# Bargmann potential with an exact effective-range formula

## Premises and conventions

I consider two particles of reduced mass $\mu$ with a central interaction $U(r)$, in the partial wave $\ell=0$. Writing the radial wavefunction as $u(r)/r$, and setting $V=2\mu U/\hbar^2$ and $E=\hbar^2k^2/2\mu$, I have

$$-u''+V(r)\,u=k^2u,\qquad u(0)=0,\qquad r\ge 0 .$$

Thus $V$ and $k^2$ both have the dimension of an inverse length squared. The Jost solution $f(k,r)$ solves the differential equation and satisfies $e^{-ikr}f(k,r)\to1$ as $r\to\infty$. The Jost function is $F(k)=f(k,0)$. The phase shift is defined by $u\propto\sin(kr+\delta)$ at large $r$, for real $k>0$. The scattering length $a$ and effective range $r_e$ are defined by

$$k\cot\delta=-\frac1a+\frac{r_e}{2}k^2+\dots$$

I want a potential whose Jost function is

$$F(k)=\frac{k-i\alpha}{k+i\beta},\qquad \beta>0,\quad \alpha \text{ real},\quad \beta>\alpha .$$

The plan is to start from $V=0$, apply one Darboux transformation, and fix its free constant by the value of $F$.

## Step 1: the Darboux transformation

I take a solution of the free equation at $k^2=-\beta^2$:

$$w(r)=e^{\beta r}+g\,e^{-\beta r},\qquad w''=\beta^2w,$$

with a real constant $g>-1$. Since $e^{-2\beta r}\le1$ for $r\ge0$, the factor

$$\tau(r)=1+g\,e^{-2\beta r}$$

is positive there, so $w=e^{\beta r}\tau$ has no zero. The function

$$W=\frac{w'}{w}=\beta\,\frac{1-g\,e^{-2\beta r}}{1+g\,e^{-2\beta r}}$$

is therefore smooth on the half-line. It obeys

$$W'+W^2=\frac{w''}{w}=\beta^2 .$$

Now I define the differential expressions $A=\dfrac{d}{dr}-W$ and $B=-\dfrac{d}{dr}-W$. Multiplying them out gives

$$BA=-\frac{d^2}{dr^2}+W^2+W'=-\frac{d^2}{dr^2}+\beta^2,$$

$$AB=-\frac{d^2}{dr^2}+W^2-W'=-\frac{d^2}{dr^2}+\beta^2-2W'.$$

If $-\phi''=k^2\phi$, then $BA\phi=(k^2+\beta^2)\phi$. Acting with $A$ from the left gives $AB(A\phi)=(k^2+\beta^2)A\phi$. Hence $A\phi$ solves the radial differential equation at the same $k^2$ with

$$V=-2W'.$$

To make this explicit, I use $W=\beta+(\ln\tau)'$, so that $W'=(\tau\tau''-\tau'^2)/\tau^2$. With $\tau'=-2\beta g e^{-2\beta r}$ and $\tau''=4\beta^2ge^{-2\beta r}$, the terms in $g^2$ cancel in the numerator:

$$W'=\frac{4\beta^2g\,e^{-2\beta r}}{\tau^2},\qquad
V(r)=-\frac{8\beta^2g\,e^{-2\beta r}}{(1+g\,e^{-2\beta r})^2}.$$

## Step 2: the Jost function fixes $g$

I apply $A$ to the free wave $e^{ikr}$ and obtain $(ik-W)e^{ikr}$. Since $W\to\beta$ as $r\to\infty$, division by $ik-\beta$ gives the required normalisation:

$$f(k,r)=\frac{ik-W(r)}{ik-\beta}\,e^{ikr}=\frac{k+iW(r)}{k+i\beta}\,e^{ikr}.$$

At the origin,

$$F(k)=\frac{k+iW(0)}{k+i\beta},\qquad W(0)=\beta\,\frac{1-g}{1+g}.$$

The target requires $W(0)=-\alpha$. Solving $\beta(1-g)=-\alpha(1+g)$ yields

$$g=\frac{\beta+\alpha}{\beta-\alpha}.$$

Then $1+g=2\beta/(\beta-\alpha)$, which is positive because $\beta>\alpha$ and $\beta>0$. The assumption $g>-1$ in Step 1 is therefore satisfied, and the potential is regular on the half-line.

## Step 3: the phase shift

For real $k>0$, the solution vanishing at the origin is, up to a factor,

$$u(r)=\frac{F(-k)f(k,r)-F(k)f(-k,r)}{2ik}.$$

The explicit Jost function satisfies $F(-k)=F(k)^*$, and it has no zero at real $k>0$. At large $r$ the solution becomes

$$u(r)\to\frac{F(-k)e^{ikr}-F(k)e^{-ikr}}{2ik}.$$

Comparison with $\sin(kr+\delta)$ lets me choose $F(-k)=|F(k)|e^{i\delta}$; the asymptotic form defines $\delta$ modulo $\pi$. I next write

$$F(-k)=\frac{k+i\alpha}{k-i\beta}
=\frac{(k+i\alpha)(k+i\beta)}{k^2+\beta^2}.$$

The denominator is positive, so the phase is that of the numerator:

$$(k+i\alpha)(k+i\beta)=k^2-\alpha\beta+ik(\alpha+\beta).$$

The ratio of real to imaginary part is $\cot\delta$. For $\alpha+\beta\ne0$,

$$\boxed{\,k\cot\delta=-\frac{\alpha\beta}{\alpha+\beta}+\frac{k^2}{\alpha+\beta}\,}$$

No expansion in $k$ has been made, so the effective-range series terminates at $k^2$. For $\alpha\ne0$, comparison of coefficients gives

$$a=\frac{\alpha+\beta}{\alpha\beta}=\frac1\alpha+\frac1\beta,\qquad r_e=\frac{2}{\alpha+\beta}.$$

In the excluded case $\alpha=-\beta$, I find $g=0$, $V=0$ and $F=1$: there is no scattering.

### A separate check at zero energy

The free solution $1-\alpha r$ at $k=0$ is mapped by $A$ to

$$u_0(r)=-\alpha-W(r)(1-\alpha r).$$

It vanishes at the origin because $W(0)=-\alpha$. The difference $W-\beta$ decays exponentially, so at large $r$, for $\alpha\ne0$,

$$u_0(r)\to-\alpha-\beta+\alpha\beta r=\alpha\beta\left[r-\left(\frac1\alpha+\frac1\beta\right)\right].$$

At low energy $\sin(kr+\delta)$ is proportional to $r+\tan\delta/k\to r-a$. The zero of the linear asymptote thus reproduces the same scattering length.

## Step 4: bound level or virtual state

At $k=i\kappa$ with $\kappa>0$, the decaying solution is unique up to a factor:

$$f(i\kappa,r)=\frac{\kappa+W(r)}{\kappa+\beta}\,e^{-\kappa r}.$$

A negative-energy bound state requires this function to vanish at $r=0$. Since $W(0)=-\alpha$, the condition is $\kappa=\alpha$. There is one such level for $\alpha>0$, at

$$k^2=-\alpha^2,\qquad E=-\frac{\hbar^2\alpha^2}{2\mu},$$

and there is none for $\alpha\le0$.

For $-\beta<\alpha<0$, the zero of $F$ lies at $k=i\alpha=-i|\alpha|$, on the negative imaginary axis. I call this zero a virtual state. Its solution is

$$f(-i|\alpha|,r)=\frac{W(r)-|\alpha|}{\beta-|\alpha|}\,e^{|\alpha|r}.$$

It vanishes at the origin, where $W(0)=|\alpha|$, but grows at large $r$ and cannot be normalised.

The scattering matrix

$$S=e^{2i\delta}=\frac{F(-k)}{F(k)}=\frac{(k+i\alpha)(k+i\beta)}{(k-i\alpha)(k-i\beta)}$$

also has a pole at $k=i\beta$ when $\alpha\ne-\beta$. That pole comes from $F(-k)$, not from a zero of $F(k)$. Since $\beta\ne\alpha$, the bound-state condition fails there, and the pole represents no level.

## Step 5: designing the potential from $a$ and $r_e$

For a negative scattering length I prescribe $a<0$ and $r_e>0$. The relations from Step 3 are equivalent to

$$\alpha+\beta=\frac2{r_e},\qquad \alpha\beta=\frac{2}{a r_e}.$$

Hence $\alpha$ and $\beta$ are the roots of $x^2-2x/r_e+2/(ar_e)=0$:

$$\alpha=\frac{1-\sqrt{1-2r_e/a}}{r_e},\qquad
\beta=\frac{1+\sqrt{1-2r_e/a}}{r_e}.$$

Because $a<0$, the square root exceeds 1, so $\alpha<0<\beta$. Their sum is positive, which gives $|\alpha|<\beta$ and $0<g<1$. The design therefore has a virtual state and no bound level.

The potential is attractive. With $y=g e^{-2\beta r}$, its magnitude is $8\beta^2y/(1+y)^2$. This increases with $y$ for $0<y<1$, while $y$ falls with $r$, so the well is deepest at the origin:

$$V(0)=-\frac{8\beta^2g}{(1+g)^2}=-2(\beta^2-\alpha^2).$$

How does the well change when the effective range is varied at a fixed scattering length? The plot shows $V(r)$ for three values of $r_e$, with an assumed $a=$ −20 nm throughout. A smaller $r_e$ makes the well deeper at the origin and confines it to shorter distances.

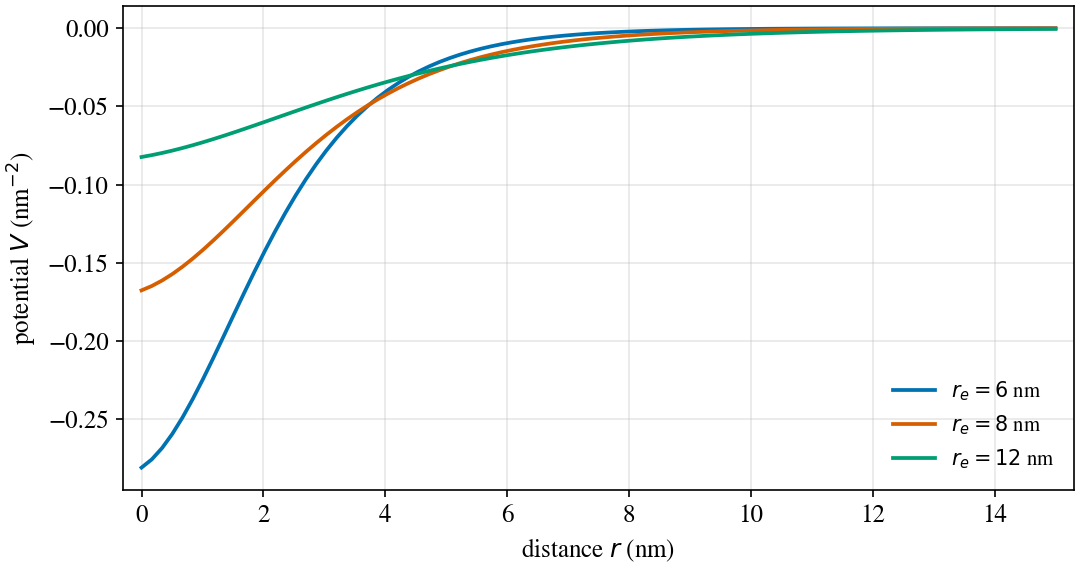

## Numerical illustration: a Cs–Cs model pair

I take two atoms of mass $m=$ 132.905 amu, so $\mu=m/2$ and $\hbar^2/2\mu=\hbar^2/m$. I assume a scattering length $a=$ −20 nm and an effective range $r_e=$ 8 nm. These are model parameters, and the results below belong to the model pair. Step 5 gives:

| Quantity | Value |
|---|---|
| $\alpha$ | −0.0427 nm$^{-1}$ |
| $\beta$ | 0.293 nm$^{-1}$ |
| $g$ | 0.745 |
| Well depth at the origin, $2\hbar^2(\beta^2-\alpha^2)/(mk_B)$ | 6.12 × 10⁻⁴ K |
| Virtual-state energy scale, $\hbar^2\alpha^2/(mk_B)$ | 6.66 × 10⁻⁶ K |

The virtual state is not at $|k|=1/|a|$. From $a=1/\alpha+1/\beta$ I get $1/|\alpha|=|a|+1/\beta$, so $|\alpha|<1/|a|$. Here $1/|a|$ is 0.0500 nm$^{-1}$.

For a collision at a chosen wavenumber $k=$ 0.02 nm$^{-1}$, the relative kinetic energy divided by $k_B$ is 1.46 × 10⁻⁶ K. The formula

$$k\cot\delta=-\frac1a+\frac{r_e}{2}k^2$$

gives 0.0516 nm$^{-1}$, and hence $\delta=$ 21.2 degrees on the branch between 0 and a right angle.

To obtain a cross section, I treat the atoms as identical bosons in the same internal state. The $\ell=0$ amplitude is $1/(k\cot\delta-ik)$. Symmetrisation doubles this amplitude, and integration over half the sphere counts each final state once. The factor is $4\times2\pi=8\pi$, so

$$\sigma_0=\frac{8\pi}{k^2+(k\cot\delta)^2},$$

which is 8210 nm$^2$. The zero-energy value $8\pi a^2$ is 1.01 × 10⁴ nm$^2$. The cross section at finite $k$ is smaller because both $k^2$ and $(k\cot\delta)^2$ increase with $k$ when $a<0$ and $r_e>0$. Thus the assumed pair $(a,r_e)$ gives a regular attractive well with no bound level, a virtual state at $k=i\alpha$, and a closed formula for the $\ell=0$ phase shift at every real $k>0$.